# Appendix A. The static Lindhard function of a multivalley electron gas and its Thomas–Fermi limit

## A.1 Premises and conventions

SI units are used, and the electron charge is $-e$ with $e>0$. Conduction electrons of mean density $n$ occupy a volume $\Omega$ with periodic boundary conditions. In the limit of large volume, $\Omega^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$. The results hold under five premises.

1. **Bands.** There are $g_v$ equivalent parabolic valleys, labelled $\nu$, each with twofold spin degeneracy. With $\mathbf k$ measured from the valley minimum and resolved along the principal axes of that valley, the energy is
$$E_\nu(\mathbf k)=\frac{\hbar^2}{2}\sum_{i=1}^{3}\frac{k_i^2}{m_i}. \tag{A1}$$
The three positive masses $m_i$ are common to all valleys, whose axes may be oriented differently. The envelope functions are plane waves, $\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}$.

2. **Perturbation.** A static potential energy $U(\mathbf r)$ acts on the envelope functions and is treated to first order. It conserves spin and valley index, so the model contains no intervalley or interband transitions of the conduction electrons.

3. **Background.** The donors form a uniform positive charge that cancels the mean electron charge and causes no scattering. The valence electrons and the lattice enter through a constant relative permittivity $\varepsilon_b$. The Coulomb interaction of two conduction electrons then has the Fourier transform
$$v(q)=\frac{e^2}{\varepsilon_0\varepsilon_b q^2}. \tag{A2}$$

4. **Interaction.** The electrons respond as independent particles to the sum of the external potential and the Hartree potential of the induced density. This defines the random phase approximation (RPA), which omits exchange and correlation from the response.

5. **Equilibrium.** The unperturbed states are occupied according to $f(E)=[e^{(E-\mu)/k_BT}+1]^{-1}$, with chemical potential $\mu$. The Lindhard function refers to the limit $T\to0$, in which $\mu$ becomes the Fermi energy $E_F$.

The potential energy is expanded as $U(\mathbf r)=\sum_{\mathbf q}U_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$, and the induced number density $\delta n(\mathbf r)$ in the same way. The component $U_{\mathbf q=0}$ is set to zero. The static independent-particle response $\chi_0(\mathbf q)\equiv\chi_0(\mathbf q,\omega=0)$ is defined by

$$\delta n_{\mathbf q}=\chi_0(\mathbf q)\,U_{\mathbf q}, \tag{A3}$$

where $U$ is the total potential energy felt by an electron. With this sign convention, a negative $\chi_0$ means that electrons leave the regions where their potential energy is raised.

## A.2 The polarisation bubble

Let $\omega_s=(2s+1)\pi k_BT$, with integer $s$, be the fermionic Matsubara frequencies in energy units. The unperturbed Green's function of one spin state in valley $\nu$ is

$$G_{0\nu}(\mathbf k,i\omega_s)=\frac{1}{i\omega_s+\mu-E_\nu(\mathbf k)},$$

and the standard Matsubara sum gives the occupation of the state:

$$k_BT\sum_s e^{i\omega_s0^+}G_{0\nu}(\mathbf k,i\omega_s)=f\big(E_\nu(\mathbf k)\big). \tag{A4}$$

In the presence of $U$, Dyson's equation reads $G=G_0+G_0UG$, so the first-order change is $\delta G=G_0UG_0$. A static potential leaves the frequency unchanged, and its plane-wave matrix element is $\langle\mathbf k+\mathbf q|U|\mathbf k\rangle=U_{\mathbf q}$. Hence

$$\langle\mathbf k+\mathbf q|\delta G_\nu|\mathbf k\rangle=G_{0\nu}(\mathbf k+\mathbf q,i\omega_s)\,U_{\mathbf q}\,G_{0\nu}(\mathbf k,i\omega_s).$$

The density is the frequency sum of $\langle\mathbf r|G|\mathbf r\rangle$, added over spins and valleys. In the position representation the matrix element above is multiplied by $\langle\mathbf r|\mathbf k+\mathbf q\rangle\langle\mathbf k|\mathbf r\rangle=e^{i\mathbf q\cdot\mathbf r}/\Omega$, and therefore contributes to $\delta n_{\mathbf q}$. Since $U_{\mathbf q=0}=0$, the particle number and $\mu$ are unchanged to first order. Comparison with (A3) gives the polarisation bubble,

$$\chi_0(\mathbf q)=\frac{2}{\Omega}\sum_{\nu,\mathbf k}k_BT\sum_s G_{0\nu}(\mathbf k+\mathbf q,i\omega_s)\,G_{0\nu}(\mathbf k,i\omega_s), \tag{A5}$$

where the factor 2 counts spin. The product falls as $\omega_s^{-2}$, so the sum converges absolutely and is unchanged by the factor $e^{i\omega_s0^+}$. With that factor in place, the partial-fraction identity

$$\frac{1}{(z-a)(z-b)}=\frac{1}{a-b}\left[\frac{1}{z-a}-\frac{1}{z-b}\right]$$

reduces the frequency sum to two sums of the form (A4). The result is $\chi_0=\sum_\nu\chi_\nu$, with

$$\chi_\nu(\mathbf q)=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f\big(E_\nu(\mathbf k)\big)-f\big(E_\nu(\mathbf k+\mathbf q)\big)}{E_\nu(\mathbf k)-E_\nu(\mathbf k+\mathbf q)}. \tag{A6}$$

At $T>0$ the integrand is a difference quotient of a smooth decreasing function. It is bounded and negative, and it equals $f'(E)$ where the two energies coincide. Thus $\chi_0(\mathbf q)<0$.

## A.3 Reduction to a radial integral

Each of the two terms of (A6), taken separately, has a pole on the plane $E_\nu(\mathbf k+\mathbf q)=E_\nu(\mathbf k)$. To separate them, remove the slab $|E_\nu(\mathbf k+\mathbf q)-E_\nu(\mathbf k)|<\delta$ and let $\delta\to0$. The full integral is unaffected, because its integrand is bounded and decays at large $k$. Each term becomes a Cauchy principal value, denoted $\mathrm P$.

In the term containing $f(E_\nu(\mathbf k+\mathbf q))$, substitute $\mathbf k\to-\mathbf k-\mathbf q$. Since $E_\nu$ is even, this exchanges the two energies and maps the slab onto itself. The second term then equals the first, so

$$\chi_\nu(\mathbf q)=-4\,\mathrm P\!\int\frac{d^3k}{(2\pi)^3}\,\frac{f\big(E_\nu(\mathbf k)\big)}{E_\nu(\mathbf k+\mathbf q)-E_\nu(\mathbf k)}. \tag{A7}$$

A change of scale removes the anisotropy. Define the density-of-states mass $m_d$ and, along the axes of valley $\nu$, the scaled wave vectors $\mathbf p$ and $\mathbf Q_\nu$:

$$m_d=(m_1m_2m_3)^{1/3},\qquad p_i=k_i\sqrt{\frac{m_d}{m_i}},\qquad Q_{\nu,i}=q_i\sqrt{\frac{m_d}{m_i}}. \tag{A8}$$

The Jacobian is $(m_d^3/m_1m_2m_3)^{1/2}=1$, and the energy becomes $\hbar^2p^2/2m_d$. Write $Q=|\mathbf Q_\nu|$, and let $u$ be the cosine of the angle between $\mathbf p$ and $\mathbf Q_\nu$. The denominator of (A7) and the volume element are then

$$E_\nu(\mathbf k+\mathbf q)-E_\nu(\mathbf k)=\frac{\hbar^2}{2m_d}\,(Q^2+2pQu),\qquad d^3k=2\pi p^2\,dp\,du.$$

The angular integral is

$$\mathrm P\!\int_{-1}^{1}\frac{du}{Q^2+2pQu}=\frac{1}{2pQ}\ln\left|\frac{Q+2p}{Q-2p}\right|.$$

For $Q>2p$ the pole lies outside the interval. For $Q<2p$ it lies inside, and the logarithms from the two edges of the excluded interval cancel, which leaves the same expression. The constants combine to $4\,(2m_d/\hbar^2)\,2\pi/(2\pi)^3=2m_d/\pi^2\hbar^2$, and therefore

$$\chi_\nu(\mathbf q)=-\frac{m_d}{\pi^2\hbar^2Q}\int_0^\infty dp\;p\,f\!\left(\frac{\hbar^2p^2}{2m_d}\right)\ln\left|\frac{Q+2p}{Q-2p}\right|. \tag{A9}$$

## A.4 The Lindhard function

The logarithmic singularity in (A9) is integrable, so the limit $T\to0$ can be taken under the integral. The occupation becomes 1 for $p<k_F$ and 0 for $p>k_F$, where $k_F$ is the radius of the Fermi sphere in the scaled variables. Counting the states in $g_v$ such spheres, with two spins each, gives

$$n=\frac{g_vk_F^3}{3\pi^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m_d}. \tag{A10}$$

Since $n\propto E_F^{3/2}$, the density of states per unit volume and energy at the Fermi level, including both spins and all valleys, is

$$N(E_F)=\frac{dn}{dE_F}=\frac{3n}{2E_F}=\frac{g_vm_dk_F}{\pi^2\hbar^2}. \tag{A11}$$

Introduce $t=p/k_F$ and the reduced wave number of valley $\nu$,

$$x_\nu=\frac{Q}{2k_F}=\frac12\sqrt{\frac{E_\nu(\mathbf q)}{E_F}}. \tag{A12}$$

Equation (A9) then takes the form $\chi_\nu=-[N(E_F)/g_v]\,F(x_\nu)$, with

$$F(x)=\frac{1}{2x}\int_0^1 dt\;t\ln\left|\frac{x+t}{x-t}\right|. \tag{A13}$$

To evaluate the integral, consider

$$A(t)=\frac{t^2-x^2}{2}\ln\left|\frac{x+t}{x-t}\right|+xt.$$

The derivative of the logarithm with respect to $t$ is $2x/(x^2-t^2)$. Multiplied by $(t^2-x^2)/2$, it gives $-x$, which cancels the derivative of $xt$. Thus $A'(t)$ is the integrand of (A13). The prefactor of the logarithm vanishes at $t=x$, so $A$ is continuous there and serves as an antiderivative across the singular point. With $A(0)=0$, the integral equals $A(1)$, and

$$\boxed{F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.} \tag{A14}$$

Summing over the valleys gives the static Lindhard response,

$$\boxed{\chi_0(\mathbf q)=-N(E_F)\,\bar F(\mathbf q),\qquad \bar F(\mathbf q)=\frac{1}{g_v}\sum_\nu F(x_\nu).} \tag{A15}$$

For isotropic valleys $Q=q$, so that $\chi_0=-N(E_F)F(q/2k_F)$.

## A.5 Limits, bounds and the singular point

**Small argument.** For $0<x<1$ the logarithm in (A14) has the expansion $2\sum_{j\ge0}x^{2j+1}/(2j+1)$. After multiplication by $(1-x^2)/4x$, the constant term is $1/2$. The coefficient of $x^{2j}$ for $j\ge1$ is $\tfrac12[1/(2j+1)-1/(2j-1)]=-1/(4j^2-1)$. Hence

$$F(x)=1-\sum_{j=1}^\infty\frac{x^{2j}}{4j^2-1}=1-\frac{x^2}{3}-\frac{x^4}{15}-\dots \tag{A16}$$

and $F(0)=1$.

**Large argument.** Under $x\to1/x$ the logarithm in (A14) is unchanged and its prefactor changes sign, so

$$F(x)+F(1/x)=1. \tag{A17}$$

Together with (A16), this gives for $x>1$

$$F(x)=\sum_{j=1}^\infty\frac{x^{-2j}}{4j^2-1}=\frac{1}{3x^2}+\frac{1}{15x^4}+\dots \tag{A18}$$

By (A11) and (A12), the leading term corresponds to $\chi_\nu\simeq-2(n/g_v)/E_\nu(\mathbf q)$. The same form follows from (A7) when $Q\gg k_F$: the denominator tends to $E_\nu(\mathbf q)$ for every occupied state, and the remaining integral counts the electrons of one spin in the valley.

**Bounds.** The coefficients form a telescoping series, $\sum_{j\ge1}1/(4j^2-1)=1/2$. Both expansions therefore converge uniformly up to $x=1$, where $F$ is continuous and

$$F(1)=\tfrac12.$$

Term by term, (A16) and (A18) show that $F$ decreases strictly from 1 to 0 as $x$ runs from 0 to infinity. Keeping the first term of the sum in (A16) gives a lower bound on $1-F$, and replacing every $x^{2j}$ by $x^2$ gives an upper bound:

$$\frac{x^2}{3}\le1-F(x)\le\frac{x^2}{2}\qquad(0\le x\le1). \tag{A19}$$

**The point $x=1$.** Differentiation of (A14) gives

$$F'(x)=\frac{1}{2x}-\frac{1+x^2}{4x^2}\ln\left|\frac{1+x}{1-x}\right|. \tag{A20}$$

Up to terms that vanish as $x\to1$, this is

$$F'(x)\simeq\frac12+\frac12\ln\frac{|1-x|}{2}.$$

The slope tends logarithmically to $-\infty$ from both sides. The condition $x_\nu=1$ means $Q=2k_F$, the largest separation of two points on the Fermi sphere. The infinite slope thus occurs where the Fermi surface of a valley touches its own copy displaced by $\mathbf q$.

## A.6 Dielectric function and Thomas–Fermi limit

By Poisson's equation, the Hartree energy $U^H$ of an electron in the induced charge density $-e\,\delta n$ obeys $\nabla^2U^H=-e^2\delta n/\varepsilon_0\varepsilon_b$, so $U^H_{\mathbf q}=v(q)\,\delta n_{\mathbf q}$. Premise 4 and (A3) then give

$$U_{\mathbf q}=U^{\rm ext}_{\mathbf q}+v(q)\,\chi_0(\mathbf q)\,U_{\mathbf q}. \tag{A21}$$

Here $U^{\rm ext}$ already includes the screening by the background. Iteration of (A21) generates the chain of bubbles (A5) joined by Coulomb lines. Its solution is $U_{\mathbf q}=U^{\rm ext}_{\mathbf q}/\varepsilon(\mathbf q)$, with

$$\boxed{\varepsilon(\mathbf q)=1-v(q)\chi_0(\mathbf q)=1+\frac{k_{\rm TF}^2}{q^2}\,\bar F(\mathbf q).} \tag{A22}$$

The function $\varepsilon$ is measured relative to the background, and the total relative permittivity is $\varepsilon_b\,\varepsilon(\mathbf q)$. From (A2) and (A11), the Thomas–Fermi wave number is given by

$$k_{\rm TF}^2=\frac{e^2N(E_F)}{\varepsilon_0\varepsilon_b}=\frac{4g_vk_F}{\pi a^*},\qquad a^*=\frac{4\pi\varepsilon_0\varepsilon_b\hbar^2}{m_de^2}=a_0\,\varepsilon_b\frac{m_e}{m_d}, \tag{A23}$$

where $a_0$ is the Bohr radius and $m_e$ the free-electron mass. For a single valley of free electrons in vacuum, this reduces to $k_{\rm TF}^2=4k_F/\pi a_0$.

When every $x_\nu\ll1$, $\bar F$ tends to 1 and (A22) takes the Thomas–Fermi form

$$\boxed{\varepsilon_{\rm TF}(q)=1+\frac{k_{\rm TF}^2}{q^2}.} \tag{A24}$$

This limit is independent of the direction of $\mathbf q$, even for anisotropic valleys. It coincides with the response of a gas that is locally in equilibrium. If the density at $\mathbf r$ is given by (A10) with $E_F$ replaced by $E_F-U(\mathbf r)$, linearisation yields $\delta n=-N(E_F)\,U$, which is (A15) with $\bar F=1$.

Since $0<\bar F<1$ for $q>0$, the two dielectric functions satisfy $1<\varepsilon<\varepsilon_{\rm TF}$. The quantity $1-\bar F$ is the fraction by which $|\chi_0|$ falls below its Thomas–Fermi value. Let $\langle x^2\rangle$ be the valley average of $x_\nu^2$. If every $x_\nu\le1$, (A19) gives

$$\frac{\langle x^2\rangle}{3}\le1-\bar F\le\frac{\langle x^2\rangle}{2}. \tag{A25}$$

The accuracy of (A24) is therefore set by the ratio of $q$ to the dimensions of the Fermi surface. The ratio of the screening wave number to those dimensions follows from (A23):

$$\frac{k_{\rm TF}}{2k_F}=\sqrt{\frac{g_v}{\pi k_Fa^*}}. \tag{A26}$$

At fixed $n$ and $a^*$, $k_F\propto g_v^{-1/3}$, so this ratio grows as $g_v^{2/3}$.

For an added point charge $+e$ at the origin, $U^{\rm ext}_{\mathbf q}=-v(q)/\Omega$. Equations (A3) and (A22) give $\Omega\,\delta n_{\mathbf q}=1-1/\varepsilon(\mathbf q)$. This tends to 1 as $q\to0$, so the screening cloud contains one electron. If (A24) is used at all $q$, both the potential and the induced density are proportional to $1/(q^2+k_{\rm TF}^2)$, which is the Fourier transform of $e^{-k_{\rm TF}r}/4\pi r$. Then

$$U_{\rm TF}(r)=-\frac{e^2\,e^{-k_{\rm TF}r}}{4\pi\varepsilon_0\varepsilon_b\,r},\qquad \delta n_{\rm TF}(r)=\frac{k_{\rm TF}^2\,e^{-k_{\rm TF}r}}{4\pi r}. \tag{A27}$$

The screening length is $1/k_{\rm TF}$, and this density diverges at the origin. With the Lindhard function, (A18) makes $1-1/\varepsilon$ fall as $q^{-4}$. Its integral over $d^3q$ converges, so the induced density at the origin is finite.

## A.7 The long-wavelength limit at finite temperature

At $T>0$ and $q\to0$, the integrand of (A6) tends to $f'(E)=-\partial f/\partial\mu$, so $\chi_0\to-\partial n/\partial\mu$. Define the Fermi–Dirac integrals

$$\Phi_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{y^j\,dy}{e^{y-\eta}+1},\qquad\eta=\frac{\mu}{k_BT}.$$

By (A10) and (A11), the density of states at energy $E$ is $N(E)=g_vm_d^{3/2}\sqrt{2E}/\pi^2\hbar^3$. Integrating it against $f$ gives

$$n=N_c\,\Phi_{1/2}(\eta),\qquad N_c=2g_v\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{A28}$$

An integration by parts shows that $\Phi_{1/2}'=\Phi_{-1/2}$. The form (A24) therefore holds at long wavelength with $k_{\rm TF}$ replaced by $k_s$, where

$$k_s^2=\frac{e^2}{\varepsilon_0\varepsilon_b}\frac{\partial n}{\partial\mu}=\frac{e^2N_c\,\Phi_{-1/2}(\eta)}{\varepsilon_0\varepsilon_bk_BT}. \tag{A29}$$

## A.8 Numerical illustration: a model of n-type silicon

Take $n=$ 10¹⁹ cm⁻³ and $\varepsilon_b=$ 11.7, the compiled static dielectric constant of Si (Ioffe Institute, room temperature), which the model keeps at all temperatures. The band parameters are assumed: 6 valleys, two with their longitudinal axis along each of the three cube axes, a longitudinal mass $m_l$ of 0.9 $m_e$ and a transverse mass $m_t$ of 0.2 $m_e$. The following results are those of this model.

Equation (A8) gives $m_d/m_e=$ 0.330. At $T=0$, (A10) and (A11) give $k_F=$ 0.367 nm⁻¹, $E_F=$ 15.5 meV and $N(E_F)=$ 9.66 × 10²⁰ eV⁻¹ cm⁻³. From (A23), $a^*=$ 1.88 nm and $k_{\rm TF}=$ 1.22 nm⁻¹. The Thomas–Fermi length is 0.818 nm, and the ratio (A26) is 1.67.

Let $\mathbf q$ point along a cube axis. It is then longitudinal for two valleys and transverse for four, and (A12) and (A15) become

$$\bar F=\frac13F(x_l)+\frac23F(x_t),\qquad x_{l,t}=\frac{q}{q_{l,t}},\qquad q_{l,t}=2k_F\sqrt{\frac{m_{l,t}}{m_d}}.$$

The response has two points of infinite slope, at $q_t=$ 0.571 nm⁻¹ and $q_l=$ 1.21 nm⁻¹. Equations (A14), (A22) and (A24) give the following values.

| $q$ (nm⁻¹) | $x_l$ | $x_t$ | $\bar F$ | $\varepsilon$ | $\varepsilon_{\rm TF}$ |
|---|---|---|---|---|---|
| 0.1 | 0.0826 | 0.175 | 0.992 | 149.3 | 150.4 |
| 0.3 | 0.248 | 0.525 | 0.928 | 16.41 | 17.60 |
| 0.5 | 0.413 | 0.876 | 0.767 | 5.587 | 6.978 |
| 1.0 | 0.826 | 1.75 | 0.320 | 1.478 | 2.494 |
| 2.0 | 1.65 | 3.50 | 0.0627 | 1.023 | 1.374 |

In the first row $1-\bar F$ is 0.762 %, between the bounds of 0.757 % and 1.14 % set by (A25). The wave number $k_{\rm TF}$ exceeds $q_t$, so the condition $x_\nu\ll1$ is not met at $q=k_{\rm TF}$. There $\bar F=$ 0.209 and $\varepsilon=$ 1.21, whereas $\varepsilon_{\rm TF}=2$. In this model the Thomas–Fermi form describes the response for $q\ll q_t$, and at the wave number of its own screening length it overestimates $|\chi_0|$ by a factor of 4.78.

The valley average $\bar F$ falls with infinite slope twice, at $q_t$ and at $q_l$, where $F(x_t)$ and $F(x_l)$ in turn pass through $1/2$. The figure shows the three functions for $\mathbf q$ along a cube axis, at $T=0$ and $n=$ 10¹⁹ cm⁻³. They stay near the Thomas–Fermi value 1 only at small $q$, and $\bar F$ has completed most of its fall before $q$ reaches $k_{\rm TF}=$ 1.22 nm⁻¹, which lies just above $q_l$.

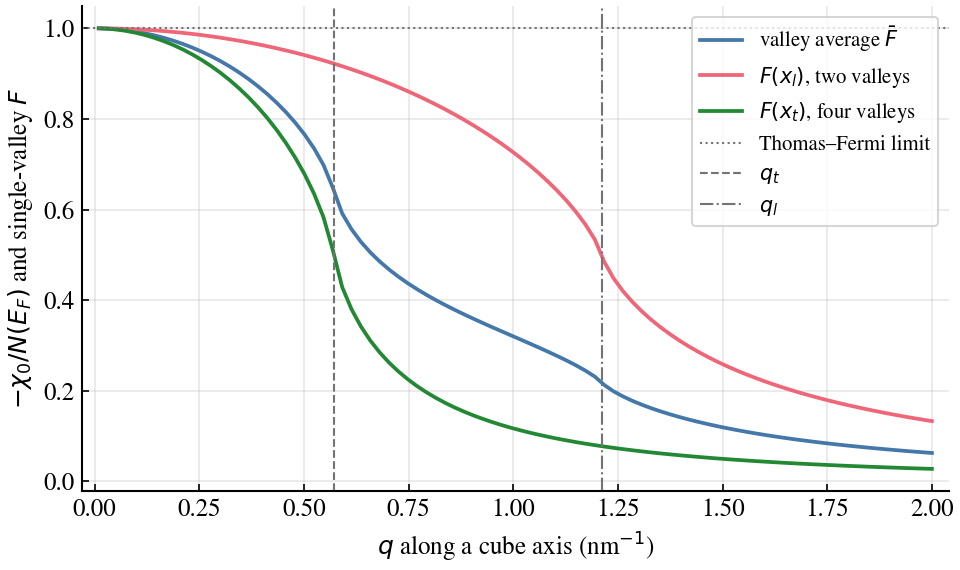

The Fermi temperature $E_F/k_B$ is 180 K, so at $T=$ 300 K the thermal energy exceeds $E_F$ and the long-wavelength screening has to be taken from (A29). Solving (A28) at the same density gives $\eta=$ −0.927. The screening length is then $1/k_s=$ 1.37 nm, which is 1.67 times its zero-temperature value.